# Coincident $P_{b0}$ resonance along the Si(100) normal

## Statement

A $P_{b0}$ centre is modelled as an electron spin 1/2 in a silicon dangling bond at the boundary between Si(100) and the thin SiO₂ interlayer of an HfO₂ gate stack. Coordinates follow the cube axes, with $x$ along the surface normal [100]. Each bond lies along one of the four ⟨111⟩ axes

$$\mathbf u_{pq}=(1,p,q)/\sqrt3,\qquad p,q=\pm1 .$$

All centres share one axial $g$ tensor, with positive principal values $g_\parallel$ along the bond and $g_\perp$ across it. The spin Hamiltonian consists of the Zeeman term alone.

At microwave frequency $\nu$, a field along [100] brings all four orientations into resonance at the same value

$$B_c=\frac{h\nu}{\mu_B g_0},\qquad g_0=\sqrt{\frac{g_\parallel^2+2g_\perp^2}{3}},\tag{1}$$

where $h$ is Planck's constant and $\mu_B$ the Bohr magneton. If $g_\parallel\ne g_\perp$, the cube axes are the only field directions that give a single line.

## Proof

For a field of strength $B$ along the unit vector $\mathbf b$, and spin $\mathbf S$ in units of $\hbar$,

$$H=\mu_B B\,\mathbf b\cdot\mathsf g\,\mathbf S,\qquad \mathsf g=g_\perp\mathsf 1+(g_\parallel-g_\perp)\,\mathbf u\mathbf u^{T}.$$

The eigenvalues are $\pm\tfrac12\mu_B B\,|\mathsf g\mathbf b|$. Resonance therefore occurs at $h\nu=g\mu_B B$, with

$$g^2=|\mathsf g\mathbf b|^2=g_\perp^2+D\,(\mathbf u\cdot\mathbf b)^2,\qquad D=g_\parallel^2-g_\perp^2 .$$

Inserting $\mathbf u_{pq}$ and writing $G=g_\perp^2+D/3=g_0^2$ gives

$$g_{pq}^2=G+\frac{2D}{3}\left(p\,b_xb_y+q\,b_xb_z+pq\,b_yb_z\right).\tag{2}$$

For $\mathbf b=(1,0,0)$ the bracket vanishes for every orientation, which proves (1).

Over the four orientations, $p$, $q$ and $pq$ have zero mean and are mutually orthogonal. The mean of $g_{pq}^2$ is thus $G$ for any field direction, and its variance is

$$V=\frac{4D^2}{9}\left(b_x^2b_y^2+b_x^2b_z^2+b_y^2b_z^2\right).\tag{3}$$

For $D\ne0$, $V$ vanishes if and only if two components of $\mathbf b$ are zero. This proves the second claim.

## Inverse problem

The following readings, made for the exercise, describe a stack after bias-temperature stress, at $\nu$ = 34 GHz.

| Field direction | Resonance fields (mT) |
|---|---|
| [100] | $B_0$ = 1210.99 |
| [011] | $B_1$ = 1209.71, $B_2$ = 1212.23 |
| [111], coarse survey | 1210.1 and 1213.5 |

The readings $B_0,B_1,B_2$ have independent standard errors $\sigma$ = 0.03 mT. The field scale has a common relative uncertainty $\kappa$ = 0.0001, and the frequency is taken as free of error. Find $g_\parallel$, $g_\perp$ and their errors.

### Solution

Put $y_i=(h\nu/\mu_BB_i)^2$. The coincident line measures $G$ and is independent of $D$. Along [011], equation (2) gives two lines, $g^2=G+pqD/3$, each holding two orientations. Reversing the sign of $D$ interchanges them, so this pair leaves the sign open.

The survey settles it. Along [111], equation (2) places one orientation at $G+2D/3$ and three at $G-2D/9$, so the line farther from $G$ is displaced with the sign of $D$. Here the farther line is at higher field and hence lower $g^2$. Therefore $D<0$, and the model for the three precise readings is

$$y_0=G,\qquad y_1=G-D/3,\qquad y_2=G+D/3 .$$

The coefficient vectors $(1,1,1)$ of $G$ and $(0,-\tfrac13,\tfrac13)$ of $D$ are orthogonal, so unweighted least squares gives

$$G=\frac{y_0+y_1+y_2}{3},\qquad D=\frac32\,(y_2-y_1),\tag{4}$$

$$g_\parallel=\sqrt{G+2D/3},\qquad g_\perp=\sqrt{G-D/3}.\tag{5}$$

The data yield $G$ = 4.02406 and $D$ = -0.02512. The errors in the table are derived below.

| Quantity | Value | Random standard error |
|---|---|---|
| $g_\parallel$ | 2.00183 | 7.6 × 10⁻⁵ |
| $g_\perp$ | 2.00809 | 4.5 × 10⁻⁵ |
| $g_0$ | 2.00601 | 2.9 × 10⁻⁵ |

These values predict [111] lines at 1210.14 and 1213.50 mT, which agree with the survey within its rounding.

As the angle $\theta$ of the field from [100] towards [011] grows, the single line splits into three, plotted from (2) with the fitted $G$ and $D$ at $\nu$ = 34 GHz together with the readings. The two orientations with $p=-q$ stay coincident, and the $p=q=-1$ line crosses them at [111], $\theta$ = 54.7°, where the $p=q=1$ line reaches its highest field and the survey points lie. At [011] the two lines with $p=q$ merge, leaving the pair $B_1$ and $B_2$.

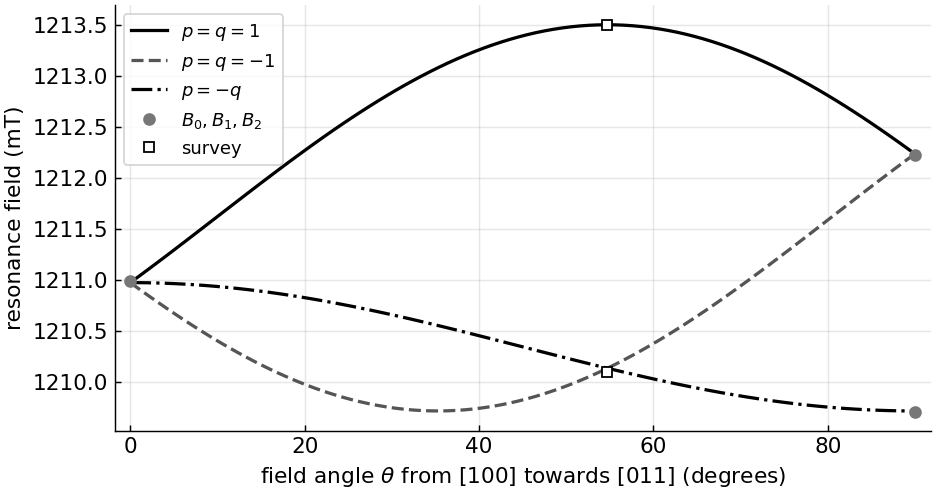

## Propagation of errors

**Random errors.** To first order, $y_i$ has standard error $2y_i\sigma/B_i$. The three values differ by less than one percent and are replaced by $s=2y_0\sigma/B_0$ = 2.0 × 10⁻⁴. By (4), $G$ and $D$ are then uncorrelated, with variances $s^2/3$ and $9s^2/2$. By (5), $g_\parallel^2$ and $g_\perp^2$ have variances $7s^2/3$ and $5s^2/6$ and covariance $-2s^2/3$. Since $\mathrm dg=\mathrm d(g^2)/2g$,

$$\sigma_\parallel=\sqrt{\frac73}\,\frac{s}{2g_\parallel},\qquad \sigma_\perp=\sqrt{\frac56}\,\frac{s}{2g_\perp},\qquad \sigma_{g_0}=\frac{s}{2\sqrt3\,g_0}.$$

The correlation coefficient of $g_\parallel$ and $g_\perp$ is $-\sqrt{8/35}$ = −0.48.

**Consistency.** To first order in the reading errors, the model predicts that $r=y_0-(y_1+y_2)/2$ has mean zero and standard error $\sqrt{3/2}\,s$. The data give $|r|$ equal to 0.60 standard errors, consistent with this prediction.

**Field scale.** Multiplying all readings by $1+\kappa$ divides every inferred $g$ by $1+\kappa$. This adds a fully correlated error $\kappa g$, equal to 2.0 × 10⁻⁴ for $g_0$ and larger than each random error in the table. The ratio $g_\parallel/g_\perp$ is unchanged. The residual $r$ is merely rescaled, so it cannot reveal this error.

**Misalignment.** For a small tilt $\delta$ from the normal, (3) gives $\sqrt V=2|D|\delta/3$ to leading order. With $\mathrm dB/B=-\mathrm d(g^2)/2g^2$, the four resonance fields acquire a root-mean-square spread

$$\Delta B=\frac{|D|\,\delta}{3G}\,B_c ,$$

which is 0.050 mT for $\delta$ = 0.02 rad. Their mean $g^2$ remains $G$. Near [011], the means of the two pairs follow from (2) as

$$G\pm\frac D3\left[1-b_x^2-(b_y-b_z)^2\right],$$

and these change at second order in the tilt. If each reading is the unweighted mean field of the lines it merges, misalignment therefore contributes no first-order error to $g_\parallel$ or $g_\perp$.